# Adiabatic-connection SOSEX, ring-CCD SOSEX and the coupling average of $W$

Second-order screened exchange (SOSEX) adds an exchange term to the correlation energy of the direct random-phase approximation (RPA). The adiabatic-connection (AC) form builds this term from the screened interaction averaged over the coupling strength. The ring coupled-cluster doubles (ring-CCD) form builds it from amplitudes.

## Conventions

The reference is a closed-shell determinant of real orbitals in a finite basis, with occupied spatial orbitals $i,j$ and virtual orbitals $a,b$. Formulas are in Hartree atomic units, and $(pq|rs)$ is the Coulomb integral between the densities $\phi_p\phi_q$ and $\phi_r\phi_s$. Three real symmetric matrices act on the pairs $ia$:

$$
\Delta_{ia,jb}=(\varepsilon_a-\varepsilon_i)\,\delta_{ij}\delta_{ab},\qquad K_{ia,jb}=2(ia|jb),\qquad K^x_{ia,jb}=(ib|ja).
$$

The factor 2 is the spin sum. All gaps $\varepsilon_a-\varepsilon_i$ are taken positive, and $K$ is positive semidefinite because the Coulomb kernel is. Orbitals and gaps stay fixed when the interaction is scaled. The term of order $n$, written $E^{(n)}$, is the coefficient of $g^n$ when $K$ and $K^x$ are both multiplied by $g$.

In the pair space $K$ takes the place of the bare interaction $v$. The independent-particle response at imaginary frequency is $\chi_0(i\omega)=-f$, with $f=2\Delta(\Delta^2+\omega^2)^{-1}$. The screened interaction at coupling $\lambda$ and its average are

$$
W_\lambda=\lambda K(1-\lambda\chi_0K)^{-1},\qquad \overline W=\int_0^1W_\lambda\,d\lambda .\tag{1}
$$

The ring-CCD amplitude matrix $T(\lambda)=\lambda T_1+\lambda^2T_2+\dots$ is the solution of

$$
\Delta T+T\Delta+\lambda(1+T)K(1+T)=0\tag{2}
$$

that vanishes as $\lambda\to0$.

## Statement

Both schemes write the correlation energy as $E_d+E_x$, with the same direct term

$$
E_d=-\frac1{2\pi}\int_0^\infty\operatorname{tr}\big(Kf\overline Wf\big)\,d\omega=\frac12\operatorname{tr}\big[KT(1)\big].\tag{3}
$$

Their exchange terms are

$$
E_x^{\rm AC}=\frac1{2\pi}\int_0^\infty\operatorname{tr}\big(K^xf\overline Wf\big)\,d\omega,\qquad E_x^{\rm CC}=-\frac12\operatorname{tr}\big[K^xT(1)\big].\tag{4}
$$

The link between the screened interaction and the amplitudes is

$$
P(\lambda)\equiv-\frac1\pi\int_0^\infty fW_\lambda f\,d\omega=2T(\lambda)\,[1-T(\lambda)]^{-1}.\tag{5}
$$

Under the premises above, three results hold.

1. The two exchange terms agree at second order. For a two-electron singlet they agree at every order.
2. In general they first differ at third order, by
$$
E_x^{{\rm AC}(3)}-E_x^{{\rm CC}(3)}=-\frac13\Big[\operatorname{tr}(K^xT_1^2)-\frac12\operatorname{tr}(K^xT_2)\Big].\tag{6}
$$
3. Putting the full-coupling $W_1$ in place of $\overline W$ in (4) multiplies the term of order $n$ by $n$, and so doubles the second-order exchange energy.

## A model of the Be atom

The numbers below belong to a small-basis model with nuclear charge $Z=$ 4 and four electrons. It has two s functions $e^{-\zeta r}Y_{00}$ with assumed exponents 3.7 and 0.6, and two p shells $re^{-\zeta r}Y_{1m}$ with assumed exponents 1.0 and 5.0, all in inverse bohr. The spherical harmonics are real.

The two doubly occupied orbitals fill the s space. The density matrix per spin is therefore the inverse of the s overlap matrix $S$, and the Fock matrix follows without iteration:

$$
F_{\mu\nu}=\Big\langle\mu\Big|-\tfrac12\nabla^2-\frac Zr\Big|\nu\Big\rangle+\sum_{\rho,\sigma\in s}(S^{-1})_{\rho\sigma}\big[2(\mu\nu|\rho\sigma)-(\mu\rho|\nu\sigma)\big].
$$

It does not couple s to p. Its occupied levels, 1s and 2s, lie at -126.3 eV and -7.42 eV. Its virtual p levels lie at 3.16 eV and 204.4 eV.

The matrices $K$ and $K^x$ follow by transforming to these orbitals the dipole integrals of the unnormalised basis functions,

$$
(sp_m|s'p'_{m'})=\delta_{mm'}\,\frac{8(x^2+5xy+y^2)}{x^2y^2(x+y)^5},
$$

where $x$ is the sum of the exponents of $s$ and $p$, and $y$ that of $s'$ and $p'$. The pair space splits into three identical $4\times4$ blocks, one for each $m$. Every trace quoted includes all three.

## A wrong attempt

**The following argument is wrong, and so is its result.**

**Step A.** At the physical coupling, the ring response obeys $\chi_1-\chi_0=fW_1f$. The fluctuation–dissipation theorem gives the correlation part of the interaction energy as

$$
U_d=-\frac1{2\pi}\int_0^\infty\operatorname{tr}\big(KfW_1f\big)\,d\omega .
$$

**Step B.** Antisymmetrising the outer Coulomb vertex, $K\to K-K^x$, adds

$$
U_x=\frac1{2\pi}\int_0^\infty\operatorname{tr}\big(K^xfW_1f\big)\,d\omega=-\frac12\operatorname{tr}\big[K^xP(1)\big].
$$

**Step C.** The electrons of the atom interact at full strength, so $U_x$ is taken as the exchange correction to the direct RPA energy:

$$
\tilde E_x=U_x,\qquad \tilde E_c=E_d+\tilde E_x\qquad\text{(wrong)}.
$$

**Step D.** For the Be model $E_d=$ -1890.0 meV and $\tilde E_x=$ 1728.1 meV. The attempt ends with the wrong correlation energy $\tilde E_c=$ -161.9 meV.

## The symptom

A second-order exchange correction has to restore the second-order energy of the double excitations. With $D=\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j$, Rayleigh–Schrödinger perturbation theory gives this energy as

$$
E_c^{(2)}=-2\sum_{ijab}\frac{(ia|jb)^2}{D}+\sum_{ijab}\frac{(ia|jb)(ib|ja)}{D}.\tag{7}
$$

At lowest order $W_1=K$ and $\overline W=K/2$, and the diagonal elements of $f$ satisfy

$$
\int_0^\infty f_{ia}f_{jb}\,d\omega=\frac{2\pi}{D}.
$$

The direct term (3) then reproduces the first sum of (7). The attempt, however, gives

$$
\tilde E_x^{(2)}=2\sum_{ijab}\frac{(ia|jb)(ib|ja)}{D},
$$

which is twice the second sum. Since $D$ is symmetric under $a\leftrightarrow b$, the total can be written as

$$
\tilde E_c^{(2)}=-\sum_{ijab}\frac{\big[(ia|jb)-(ib|ja)\big]^2}{D}.\tag{8}
$$

Every term with $i=j$ vanishes in (8). Two electrons of opposite spin in one orbital would have no second-order correlation energy, so a two-electron singlet would have none at all. In Be both the $1s^2$ and the $2s^2$ contributions disappear. The model gives −35.2 meV from (8), against -1150.7 meV from (7).

## The faulty line

Step C is the faulty line. Steps A and B give an interaction energy at $\lambda=1$, and Step C uses it as a contribution to the total energy. For a Hamiltonian $H_0+\lambda V$ with a nondegenerate ground state, the Hellmann–Feynman theorem gives $dE/d\lambda=\langle V\rangle_\lambda$. The energy change is the integral of $\langle V\rangle_\lambda$, and a part that grows as $\lambda^{n-1}$ contributes $1/n$ of its end value.

The same factor appears in the SOSEX formulas. By (4) and (5), with the interaction scaled by $g$,

$$
E_x^{\rm AC}(g)=-\frac g2\int_0^1\operatorname{tr}\big[K^xP(\lambda g)\big]\,d\lambda=-\frac12\int_0^g\operatorname{tr}\big[K^xP(s)\big]\,ds .
$$

Differentiation gives

$$
\tilde E_x(g)=-\frac g2\operatorname{tr}\big[K^xP(g)\big]=g\,\frac{dE_x^{\rm AC}}{dg},\qquad \tilde E_x^{(n)}=n\,E_x^{{\rm AC}(n)}.\tag{9}
$$

This proves result 3. Halving $W_1$ does not mend the attempt: it restores the second order but leaves the third multiplied by $3/2$.

## The mended derivation

### Averaging over the coupling

At coupling $\lambda$ the ring response solves $\chi_\lambda=\chi_0+\lambda\chi_0K\chi_\lambda$, so that $\chi_\lambda-\chi_0=fW_\lambda f$. The adiabatic-connection fluctuation–dissipation formula with this response defines the direct RPA energy:

$$
E_d=-\frac1{2\pi}\int_0^1d\lambda\int_0^\infty d\omega\,\operatorname{tr}\big(KfW_\lambda f\big).
$$

The outer $K$ is the derivative of $\lambda K$ and carries no factor $\lambda$. AC-SOSEX is defined by replacing it with $K-K^x$ at each coupling. The whole $\lambda$ dependence lies in $W_\lambda$, so the coupling integral turns it into $\overline W$ and gives the frequency integrals in (3) and (4).

### From frequencies to amplitudes

Define the positive definite matrices

$$
M=\Delta^{1/2}(\Delta+2\lambda K)\Delta^{1/2},\qquad Q=\Delta^{1/2}M^{-1/2}\Delta^{1/2}.
$$

From (1) and the form of $f$,

$$
f-fW_\lambda f=(f^{-1}+\lambda K)^{-1}=2\Delta^{1/2}(M+\omega^2)^{-1}\Delta^{1/2}.
$$

For each eigenvalue $m$ of $M$, the integral of $2/(m+\omega^2)$ over positive $\omega$ is $\pi/\sqrt m$. The integral of $f$ is $\pi$ times the unit matrix. Hence $P=Q-1$.

By construction $Q(\Delta+2\lambda K)Q=\Delta$. Put $T=(Q-1)(Q+1)^{-1}$, which vanishes at $\lambda=0$. Then $Q=(1+T)(1-T)^{-1}$, and multiplication by $1-T$ on both sides gives

$$
(1+T)(\Delta+2\lambda K)(1+T)=(1-T)\Delta(1-T).
$$

Expanding this yields (2), so $T$ is the ring-CCD amplitude matrix. Then $P=Q-1=2T(1-T)^{-1}$, which proves (5), and

$$
E_x^{\rm AC}=-\frac12\int_0^1\operatorname{tr}\big[K^xP(\lambda)\big]\,d\lambda=-\int_0^1\operatorname{tr}\big[K^xT(1-T)^{-1}\big]\,d\lambda .\tag{10}
$$

### The direct term

Since $d(\operatorname{tr}M^{1/2})/d\lambda=\operatorname{tr}(KQ)$, the coupling integral of the direct term is

$$
E_d=\frac12\int_0^1\operatorname{tr}(KP)\,d\lambda=\frac12\operatorname{tr}\big[M(1)^{1/2}-\Delta-K\big].\tag{11}
$$

Further, $\operatorname{tr}M^{1/2}=\operatorname{tr}(\Delta Q^{-1})$ and $Q^{-1}=1-2T(1+T)^{-1}$. Multiplying (2) by $(1+T)^{-1}$ and taking the trace therefore gives

$$
\operatorname{tr}\big(M^{1/2}-\Delta\big)=-2\operatorname{tr}\big[\Delta T(1+T)^{-1}\big]=\lambda\operatorname{tr}\big[K(1+T)\big].
$$

At $\lambda=1$ this turns (11) into $\frac12\operatorname{tr}[KT(1)]$ and proves (3).

### Two-electron singlets

With one occupied orbital, $i=j$ and $(ib|ia)=(ia|ib)$, so $K^x=K/2$. Equations (3) and (4) then give

$$
E_x^{\rm AC}=E_x^{\rm CC}=-\tfrac12E_d
$$

at every order. Both schemes yield half the direct RPA correlation energy.

### Second and third order

The first two orders of (2) are

$$
\Delta T_1+T_1\Delta=-K,\qquad \Delta T_2+T_2\Delta=-(KT_1+T_1K).\tag{12}
$$

Insert $T(1-T)^{-1}=\lambda T_1+\lambda^2(T_2+T_1^2)+\dots$ into (10), and the series for $T$ into (4):

$$
E_x^{\rm AC}=-\tfrac12\operatorname{tr}(K^xT_1)-\tfrac13\operatorname{tr}\big[K^x(T_2+T_1^2)\big]-\dots
$$

$$
E_x^{\rm CC}=-\tfrac12\operatorname{tr}(K^xT_1)-\tfrac12\operatorname{tr}(K^xT_2)-\dots
$$

Because $(T_1)_{ia,jb}=-2(ia|jb)/D$, the common leading term is the second sum of (7). This completes result 1. Subtracting the next terms gives (6).

With $K$ in place of $K^x$, the bracket in (6) vanishes. Indeed, by (12) and the cyclic property of the trace,

$$
\operatorname{tr}(KT_2)=-\operatorname{tr}\big[T_1(\Delta T_2+T_2\Delta)\big]=2\operatorname{tr}(KT_1^2).
$$

The third-order difference thus comes from $K^x-K/2$, whose elements $(ib|ja)-(ia|jb)$ vanish when $i=j$ or $a=b$. In the Be model it arises from the integrals that join 1s, 2s and both p shells. With a single p shell it would be zero.

With two shells, $\operatorname{tr}(K^xT_1^2)=$ 253.711 meV and $\frac12\operatorname{tr}(K^xT_2)=$ 256.079 meV. The difference (6) is 0.789 meV. This nonzero example completes result 2.

## Size of the error in Be

The table uses (11) for $E_d$, (10) for AC-SOSEX and (4) for ring-CCD SOSEX, with $P$ and $T$ obtained from $Q$. The coupling integral is done by five-point Gauss–Legendre quadrature. Applied to the direct term, this rule reproduces the closed form (11) to better than one part in a million.

| Exchange prescription | $E_x$ (meV) | $E_d+E_x$ (meV) | Deviation from AC-SOSEX (meV) |
|---|---|---|---|
| AC-SOSEX, $\overline W$ | 931.77 | -958.24 | 0 |
| Ring-CCD SOSEX | 931.36 | -958.65 | −0.40 |
| $W_1$ (wrong) | 1728.07 | -161.94 | 796.30 |
| $W_1/2$ (wrong) | 864.03 | -1025.98 | -67.73 |

By (9), the weak-coupling expansion of the error is

$$
\tilde E_x-E_x^{\rm AC}=E_x^{(2)}+2E_x^{{\rm AC}(3)}+\dots
$$

In the model $E_x^{(2)}=$ 1115.5 meV, and the third-order term is negative, $E_x^{{\rm AC}(3)}=$ -255.3 meV. With all orders included, $\tilde E_x/E_x^{\rm AC}=$ 1.85, below the weak-coupling value 2. Halving $W_1$ therefore makes the exchange term too small.

The integrand of (10), $-\frac12\operatorname{tr}[K^xP(\lambda)]$, bends below its weak-coupling tangent but stays above its chord; it is drawn for the Be model by interpolation between the quadrature nodes. Its average over $\lambda$ is $E_x^{\rm AC}=$ 932 meV, whereas the wrong attempt takes its end value, 1728 meV. Halving $W_1$ gives the area under the chord, 864 meV, and misses the strip between chord and curve.

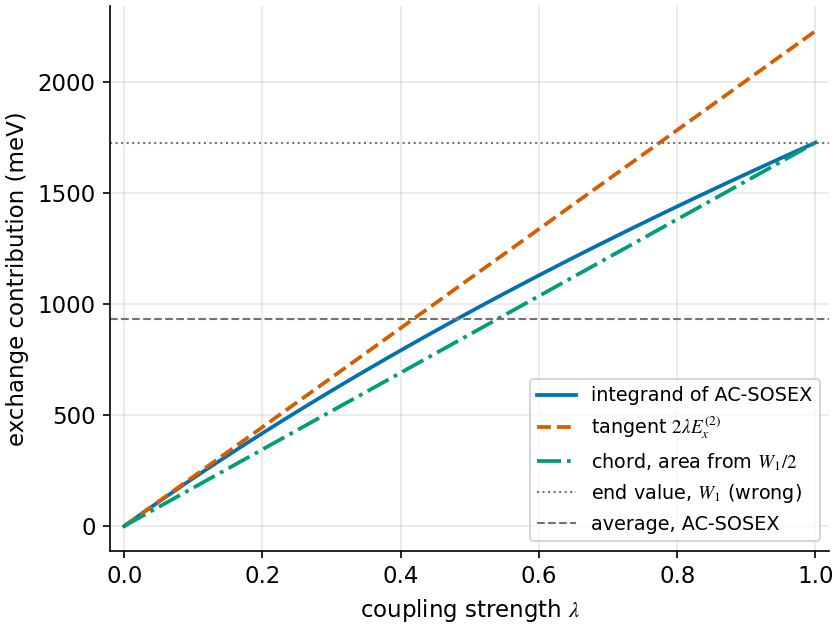

Using $W_1$ in place of $\overline W$ raises the correlation energy of the model by 796 meV and removes 83 percent of its magnitude. This error is more than a hundred times the difference between AC-SOSEX and ring-CCD SOSEX, which is 0.40 meV.